\section*{Largest clamp spacing on a power bus}

A discharge current $I>0$ enters a power bus at a pad and leaves to ground through clamps. The problems below find how far apart the clamps may stand when the pad voltage has a limit. They use these conventions.

\begin{itemize}
\item Voltages are measured from ground. All clamps return to the same ground node, and the resistance of that return is set to zero.
\item The bus is uniform, with resistance $r$ per length. Currents are quasi-static: the inductance and capacitance of the bus are left out, and it carries no current other than the discharge.
\item All clamps are equal. A clamp carries no current while its bus terminal is at or below the knee voltage $V_K$. Above the knee, its terminal voltage is $V_K+R_C I_C$, where $I_C$ is the clamp current and $R_C$ the clamp resistance.
\item The pad feeds the bus through a diode whose forward voltage is $V_D+R_D I$.
\item A bay is the stretch of bus between two neighbouring clamps. Its length $L$ is the clamp spacing.
\end{itemize}

\section*{Problem 1: Resistance per length}

A bus has a rectangular cross-section of width $w$ and thickness $t$, and its metal has resistivity $\rho$. The current density is uniform over the cross-section. Find $r$, and state how it changes when the thickness is doubled.

\paragraph{Solution.} A current $I_b$ along the bus has the density $J=I_b/(wt)$. Ohm's law gives the field $E=\rho J$, so the voltage drop over a length $\Delta x$ is $E\,\Delta x=\rho I_b\,\Delta x/(wt)$. Division by $I_b\,\Delta x$ gives
\begin{equation}
r=\frac{\rho}{wt}.
\label{eq:r}
\end{equation}
Doubling $t$ at fixed $\rho$ and $w$ halves $r$. In terms of the sheet resistance $R_\square=\rho/t$, the same result reads $r=R_\square/w$.

\section*{Problem 2: A pad between two clamps}

Clamp A stands at $x=0$ and clamp B at $x=L$. The current $I$ enters the bus at a point $x$ between them. Show that both clamps conduct. Then find the path resistance
\begin{equation}
R(x)=\frac{V(x)-V_K}{I},
\label{eq:def}
\end{equation}
where $V(x)$ is the bus voltage at the entry point, and find the current in each clamp.

\paragraph{Solution.} Suppose first that $V(x)\le V_K$. Current flows from the entry point towards the clamps, and the bus voltage does not rise along its way. Both clamp terminals would then lie at or below the knee, and neither clamp would conduct. This contradicts $I>0$, so $V(x)>V_K$.

Now suppose that one clamp is off. Its piece of bus carries no current and has no voltage drop, so the clamp terminal sits at $V(x)>V_K$. A clamp in that state conducts, which is again a contradiction. Both clamps therefore conduct, wherever the pad sits in the bay.

Each branch consists of a piece of bus in series with a clamp. With the branch currents $I_A$ and $I_B$,
\begin{equation}
V(x)-V_K=(R_C+rx)\,I_A=\bigl[R_C+r(L-x)\bigr]I_B .
\end{equation}
The currents add up to $I=I_A+I_B$. Solving for the currents gives
\begin{equation}
I_A=I\,\frac{R_C+r(L-x)}{2R_C+rL},\qquad
I_B=I\,\frac{R_C+rx}{2R_C+rL}.
\label{eq:share}
\end{equation}
Inserting $I_A$ into the voltage equation and dividing by $I$ gives the path resistance
\begin{equation}
R(x)=\frac{(R_C+rx)\bigl[R_C+r(L-x)\bigr]}{2R_C+rL}.
\label{eq:Rx}
\end{equation}
This is the parallel combination of the two branches. The knee voltage enters as an offset common to both branches and does not alter the way they share the current.

Equation (\ref{eq:share}) also gives the largest load on a clamp. The current $I_A$ falls with $x$, so clamp A carries most when the pad stands directly at it. Its share is then $(R_C+rL)/(2R_C+rL)$, which for $L>0$ lies between one half and one.

\section*{Problem 3: The worst position}

Find the pad position at which $R(x)$ is largest, and the value it takes there.

\paragraph{Solution.} Measure the position from the middle of the bay by $u=x-L/2$, and write $\bar R=R_C+rL/2$. The two branches then have the resistances $\bar R+ru$ and $\bar R-ru$, whose sum is $2\bar R$. Equation (\ref{eq:Rx}) becomes
\begin{equation}
R=\frac{(\bar R+ru)(\bar R-ru)}{2\bar R}=\frac{\bar R}{2}-\frac{r^2u^2}{2\bar R}.
\label{eq:square}
\end{equation}
The last term lowers $R$ for every $u\neq0$. The maximum therefore lies at the midpoint and equals
\begin{equation}
R_{\rm mid}=\frac{\bar R}{2}=\frac{R_C}{2}+\frac{rL}{4}.
\label{eq:mid}
\end{equation}
The factor of one quarter has two sources. Each branch contains half the bus, and the two equal branches are in parallel, which halves the resistance once more. The clamps contribute $R_C/2$ for the second reason alone.

At either end of the bay $u^2=L^2/4$, and the path resistance is smaller than $R_{\rm mid}$ by $r^2L^2/(8\bar R)$. A check with the pad next to a clamp therefore understates the worst path resistance of the bay.

\section*{Problem 4: From a voltage limit to a path budget}

The discharge comes from a capacitor charged to $V_0$ that is connected to the pad through a resistor $R_S$. The pad voltage must not exceed $V_{\rm lim}$. Find a bound $I_p$ on the current. Then find the largest path resistance $R_{\max}$ that keeps the pad within its limit at the current $I_p$.

\paragraph{Solution.} Let $V_{\rm cap}$ be the capacitor voltage. While current flows into the pad, the capacitor discharges, so $V_{\rm cap}\le V_0$. The pad voltage is positive, because it is the sum of the diode voltage and a bus voltage above $V_K$. Hence
\begin{equation}
I=\frac{V_{\rm cap}-V_{\rm pad}}{R_S}\le\frac{V_0}{R_S}=I_p .
\label{eq:Ip}
\end{equation}
The pad voltage is the sum of the diode voltage and the bus voltage,
\begin{equation}
V_{\rm pad}=V_D+V_K+(R_D+R)\,I .
\label{eq:pad}
\end{equation}
It rises with $I$ at fixed $R$. If the limit is met at $I_p$, it is met at every smaller current of the same discharge. Setting $I=I_p$ and $V_{\rm pad}=V_{\rm lim}$ gives the path budget
\begin{equation}
R_{\max}=\frac{V_{\rm lim}-V_D-V_K}{I_p}-R_D .
\label{eq:budget}
\end{equation}
The diode resistance is subtracted in full, because the whole current passes through the diode before it divides on the bus. The budget $R_{\max}$ is what remains for the bus and the clamps together.

\section*{Problem 5: The largest spacing}

Pads may stand anywhere between the two clamps. Find the largest $L$ that keeps every pad within the budget $R_{\max}$, and the condition under which such a spacing exists. Compare it with the spacing found when each pad is credited with its nearest clamp alone.

\paragraph{Solution.} Every pad meets the budget if and only if the worst one does. By equation (\ref{eq:mid}) this requires $R_C/2+rL/4\le R_{\max}$, or
\begin{equation}
L\le L_{\max}=\frac{4}{r}\left(R_{\max}-\frac{R_C}{2}\right).
\label{eq:Lmax}
\end{equation}
A positive spacing exists if $R_{\max}>R_C/2$. For a smaller budget two clamps do not suffice even when they stand side by side, and no improvement of the bus can change that.

The formula shows what each design change brings. With the other quantities fixed, $L_{\max}$ is proportional to $1/r$, and by equation (\ref{eq:r}) to the cross-section $wt$. Lowering each clamp resistance by $\delta$ lengthens the spacing by $2\delta/r$. Raising the budget by $\delta$ lengthens it by $4\delta/r$.

For the comparison, let $R_{\max}\ge R_C$. A single clamp at distance $d$ gives the path resistance $R_C+rd$, so it serves pads up to $d=(R_{\max}-R_C)/r$. The midpoint of a bay lies $L/2$ from its nearest clamp, and the spacing on this count is
\begin{equation}
L_1=2d=\frac{2(R_{\max}-R_C)}{r},\qquad L_{\max}-L_1=\frac{2R_{\max}}{r}.
\label{eq:single}
\end{equation}
Leaving out the second clamp therefore shortens the permitted spacing by $2R_{\max}/r$.

\section*{Problem 6: More than two clamps}

A bus carries a row of equally spaced clamps, with one clamp at each end of the bus. Show that the spacing $L_{\max}$ keeps every pad within the budget. Find also the largest path resistance in a bay when the clamps outside it are counted.

\paragraph{Solution.} First, all clamps conduct. Suppose that, going outward from the pad, some clamp is the first whose terminal is at or below the knee, while the bus before it is above the knee. Current then flows outward into this terminal. The clamp is off, so the current continues outward, the voltage falls further, and every later clamp is off too. The current has no way to ground, which is a contradiction. The same argument excludes an entry point at or below the knee. With all clamps on, the voltages above $V_K$ obey the equations of a resistor network.

Let $T_k$ be the resistance of $k$ clamps in a row, seen from the terminal of the first one. The first clamp is in parallel with a bay of bus that leads to the other $k-1$ clamps. With $s=rL$,
\begin{equation}
T_1=R_C,\qquad T_{k+1}=\frac{R_C\,(s+T_k)}{R_C+s+T_k}.
\label{eq:ladder}
\end{equation}
Each parallel branch lowers the resistance, so $T_k<R_C$ for $k\ge2$.

A bay whose ends see the resistances $R_A$ and $R_B$ has the branches $a=R_A+rx$ and $b=R_B+r(L-x)$. Their parallel combination rises with $R_A$ and with $R_B$. Since neither exceeds $R_C$, the path resistance at each $x$ is at most that of equation (\ref{eq:Rx}). A spacing that satisfies equation (\ref{eq:Lmax}) therefore serves every bay of the row.

The sum $a+b=R_A+R_B+s$ does not depend on $x$. Since $4ab=(a+b)^2-(a-b)^2$,
\begin{equation}
\frac{ab}{a+b}\le\frac{R_A+R_B+rL}{4}.
\label{eq:unequal}
\end{equation}
Equality holds where $a=b$, that is, at $x=L/2+(R_B-R_A)/(2r)$. This point lies in the bay if $|R_A-R_B|\le rL$. The worst pad is then shifted from the midpoint towards the end with the larger resistance.

\section*{Problem 7: The middle of a long row}

Find the largest path resistance in a bay with infinitely many clamps on both sides, and the spacing $L_\infty$ at which it equals $R_{\max}$. Does this spacing also serve the end bay of a long row?

\paragraph{Solution.} The right side of equation (\ref{eq:ladder}) rises with $T_k$, and $T_2<T_1$. The sequence therefore falls at every step. It is positive, so it converges to a limit $T$ that the step leaves unchanged. Clearing the denominator gives $T^2+sT-sR_C=0$, with the positive root
\begin{equation}
T=\frac{-s+\sqrt{s^2+4sR_C}}{2}.
\label{eq:T}
\end{equation}
Both ends of the bay see $T$, so the worst pad is at the midpoint. Equation (\ref{eq:unequal}) gives
\begin{equation}
R_\infty=\frac{T}{2}+\frac{s}{4}=\frac{1}{4}\sqrt{s^2+4sR_C}.
\label{eq:Rinf}
\end{equation}
Setting $R_\infty=R_{\max}$ leads to $s^2+4sR_C=16R_{\max}^2$. The positive root, divided by $r$, is
\begin{equation}
L_\infty=\frac{2}{r}\left(\sqrt{R_C^2+4R_{\max}^2}-R_C\right).
\label{eq:Linf}
\end{equation}
The square root exceeds $2R_{\max}$, so $L_\infty>L_{\max}$. The outer clamps take part of the current and permit a longer bay.

The end bay does not share the full benefit. One of its ends sees the single clamp $R_C>T$, and the other sees at least $T$. At the spacing $L_\infty$ its midpoint therefore has a path resistance above $R_{\max}$. The spacing $L_\infty$ fails there, while $L_{\max}$ serves the end bay as well.

\section*{Problem 8: Spacing on a copper redistribution-layer bus}

A thick copper redistribution-layer bus is modelled as a uniform metal line with an assumed resistivity of 20 $\Omega\,$nm. It is 10 $\mu$m wide and 4 $\mu$m thick. The clamps have an assumed resistance $R_C=1\ \Omega$ and an assumed knee voltage $V_K=1.2$ V. The diode has the assumed values $V_D=0.8$ V and $R_D=0.4\ \Omega$. The source has $V_0=2000$ V and $R_S=1500\ \Omega$, and the pad limit is $V_{\rm lim}=4$ V. Find the largest clamp spacing.

\paragraph{Solution.} Equation (\ref{eq:r}) gives $r=0.500\ \Omega$/mm, and equation (\ref{eq:Ip}) gives $I_p=1.33$ A. The path budget follows from equation (\ref{eq:budget}):
\begin{equation}
R_{\max}=\frac{V_{\rm lim}-V_D-V_K}{I_p}-R_D=1.10\ \Omega .
\end{equation}
This exceeds $R_C/2$, so a spacing exists. Equation (\ref{eq:Lmax}) gives
\begin{equation}
L_{\max}=\frac{4}{r}\left(R_{\max}-\frac{R_C}{2}\right)=4.80\ {\rm mm}.
\end{equation}
Crediting each pad with its nearest clamp alone would permit $L_1=0.400$ mm by equation (\ref{eq:single}). In the middle of a long row, equation (\ref{eq:Linf}) would permit $L_\infty=5.67$ mm. These lengths belong to the model with its assumed resistivity, clamp and diode.

The nearest clamp alone, the two clamps of the bay and an infinite row of clamps are compared by the largest path resistance each gives in a bay of length $L$, with $r=0.500\ \Omega$/mm and $R_C=1\ \Omega$ held fixed. The three curves reach the budget $R_{\max}=1.10\ \Omega$ at $L_1$, $L_{\max}$ and $L_\infty$ in turn. Counting the second clamp of the bay moves this crossing much further than counting all the clamps outside it.

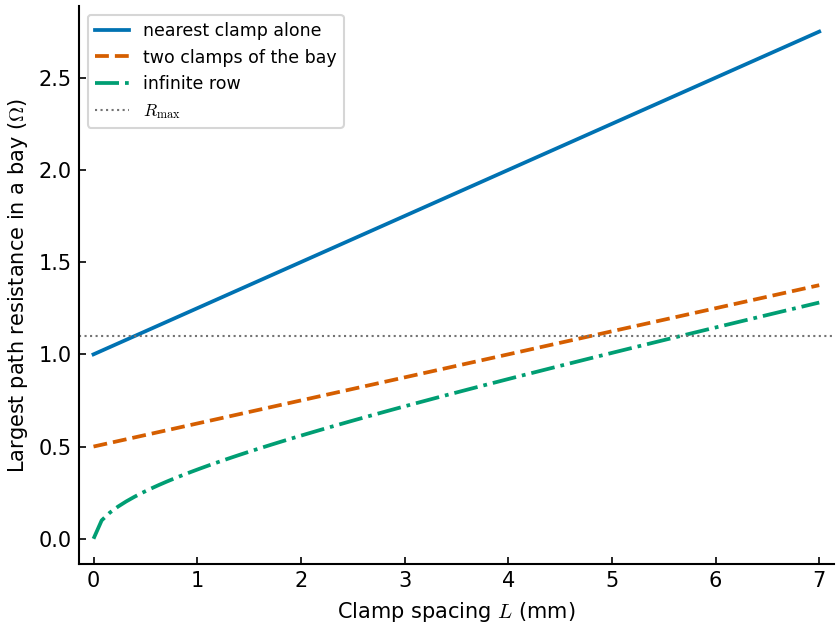

\section*{Problem 9: Placing the clamps}

The bus of Problem 8 is 20 mm long and has a clamp at each end. How many equally spaced clamps does the two-clamp rule ask for, and what margin do they leave? Would one clamp fewer still meet the budget?

\paragraph{Solution.} The number of bays is the smallest whole number not below the ratio of bus length to $L_{\max}$, which is 5. This makes 6 clamps at a spacing of 4 mm. By equation (\ref{eq:mid}) the path resistance is at most 1 $\Omega$, even without help from clamps outside the bay. Equation (\ref{eq:pad}) then bounds the pad voltage at $I_p$ by 3.87 V.

The margin can be expressed as a tolerance on the metal. Since $L_{\max}$ is proportional to $1/r$, this spacing satisfies the two-clamp rule until $r$ has risen by 20\,\%. A higher resistivity or a smaller cross-section may use up this allowance.

With one clamp fewer there are 4 bays of 5 mm, which is longer than $L_{\max}$. The two-clamp bound is now 1.12 $\Omega$ and exceeds the budget, so the whole row has to be counted. The ends of an end bay see $T_1$ and $T_4$, and those of an inner bay see $T_2$ and $T_3$. Equations (\ref{eq:ladder}) and (\ref{eq:unequal}) give
\begin{equation}
\frac{T_1+T_4+rL}{4}=1.07\ \Omega,\qquad
\frac{T_2+T_3+rL}{4}=1.01\ \Omega .
\end{equation}
Both values lie below $R_{\max}$, so the shorter row also meets the budget, with a largest pad voltage of 3.96 V at $I_p$.

The two layouts differ in what they rely on. In the row of 6 clamps, each bay meets the budget with its own two clamps, and it still does so if clamps outside the bay fail to conduct. In the row of 5 clamps, a pad at the middle of a bay needs current through clamps outside that bay. If all of those fail to conduct, its path resistance rises to 1.12 $\Omega$ and its voltage at $I_p$ to 4.03 V, above the limit. The spacing $L_{\max}$ is thus the largest one at which each bay of this model keeps its pads within the budget $R_{\max}$ without help from its neighbours.